Spheres can be close-packed in two regular ways: hcp repeats its layers ABAB, fcc repeats them ABCABC. Which has the lower energy? Here, model atoms interact in pairs, most strongly bound at separation $r_0$. The interaction fades smoothly to zero at a chosen cut-off distance $r_c$, and pairs farther apart are ignored.

Left of the dotted line the two crystals tie: each atom has the same number of neighbours at each distance that counts. Crossing the line brings in two neighbours at $1.633\,d$ that only hcp has, where $d$ is the nearest-neighbour distance. A little farther out, at $1.732\,d$, fcc has six more neighbours than hcp. Shading marks where fcc has the lower energy at equal $d$.

**Start at the orange point "set A". Which single change, with the other coordinate held fixed, makes hcp the lower in energy?**

A. Compress both crystals, reducing $d$ by 2%.

B. Raise the cut-off $r_c/r_0$ to 2.0.

C. Stretch both crystals, increasing $d$ by 2%.

D. Raise the cut-off $r_c/r_0$ to 2.55.

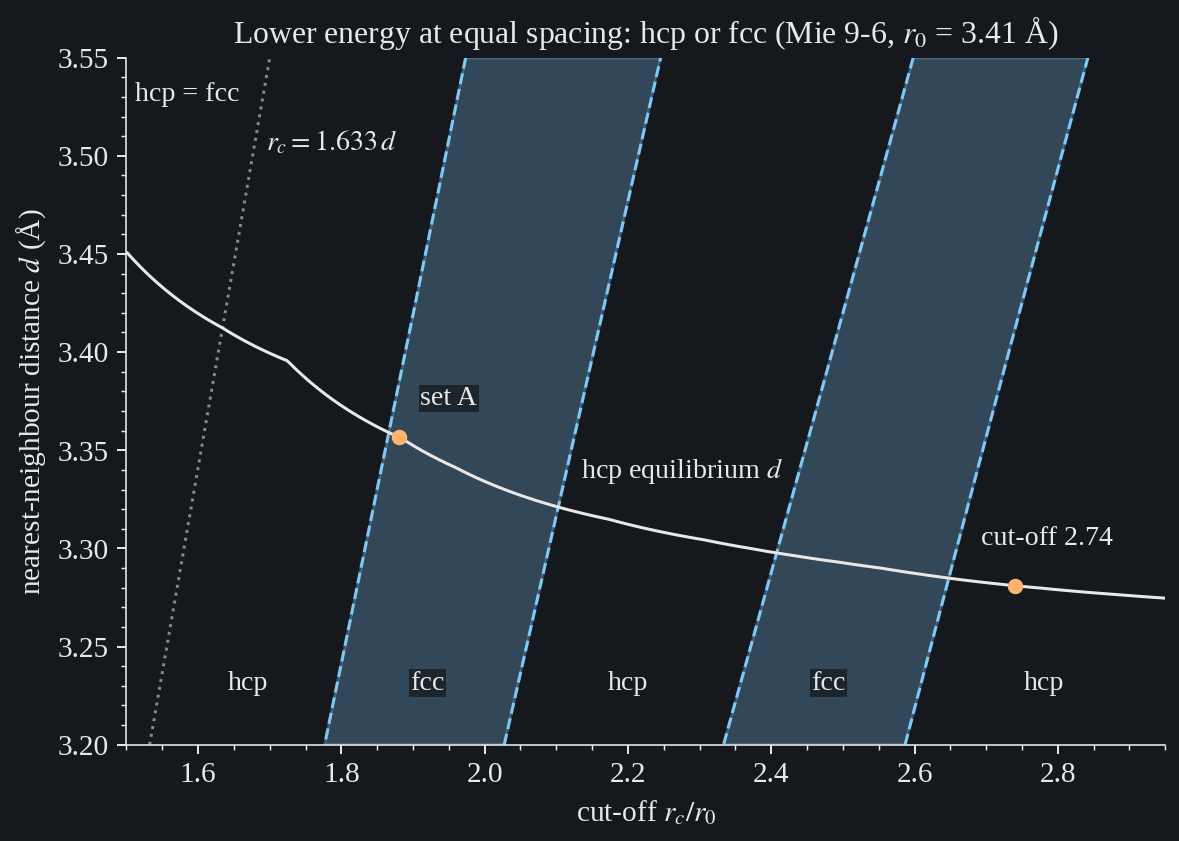

**Answer: C.** Two per cent of $d$ is about 0.07 Å. Go straight up from set A by that amount and you cross the dashed edge into the hcp region. The cut-off in ångströms hasn't changed, but it now spans fewer nearest-neighbour distances. Fcc's six extra neighbours lie closer to the cut-off than hcp's two, so their contribution fades faster, and hcp wins.

**Why the others fail**

- **A** goes down by the same 0.07 Å. The band's left edge slopes away from you, so you move deeper into the shading. Direction matters: stretching and compressing don't do the same thing.
- **B** moves right, but stops inside the same band. Including more of the interaction need not change the winner.
- **D** crosses a whole hcp region, then enters the second shaded band. Neighbours at new distances have come into range, favouring first one crystal, then the other. Only the end point decides the answer.

**One more step: the white curve.** It shows the spacing at which hcp has its lowest energy for each cut-off. Set A lies on this curve and also in the shading, so fcc beats hcp even at hcp's own best spacing. Letting fcc choose its own best spacing can only lower its energy further. At this cut-off, then, fcc is the more stable of the two.

Now follow the curve to the other orange point. The atoms have the same $r_0$ and the same pair-energy formula before cutting off, yet the order at equal spacing has reversed. In this model, the choice of where to stop counting helps to choose the crystal.

Cost: the run behind this took 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
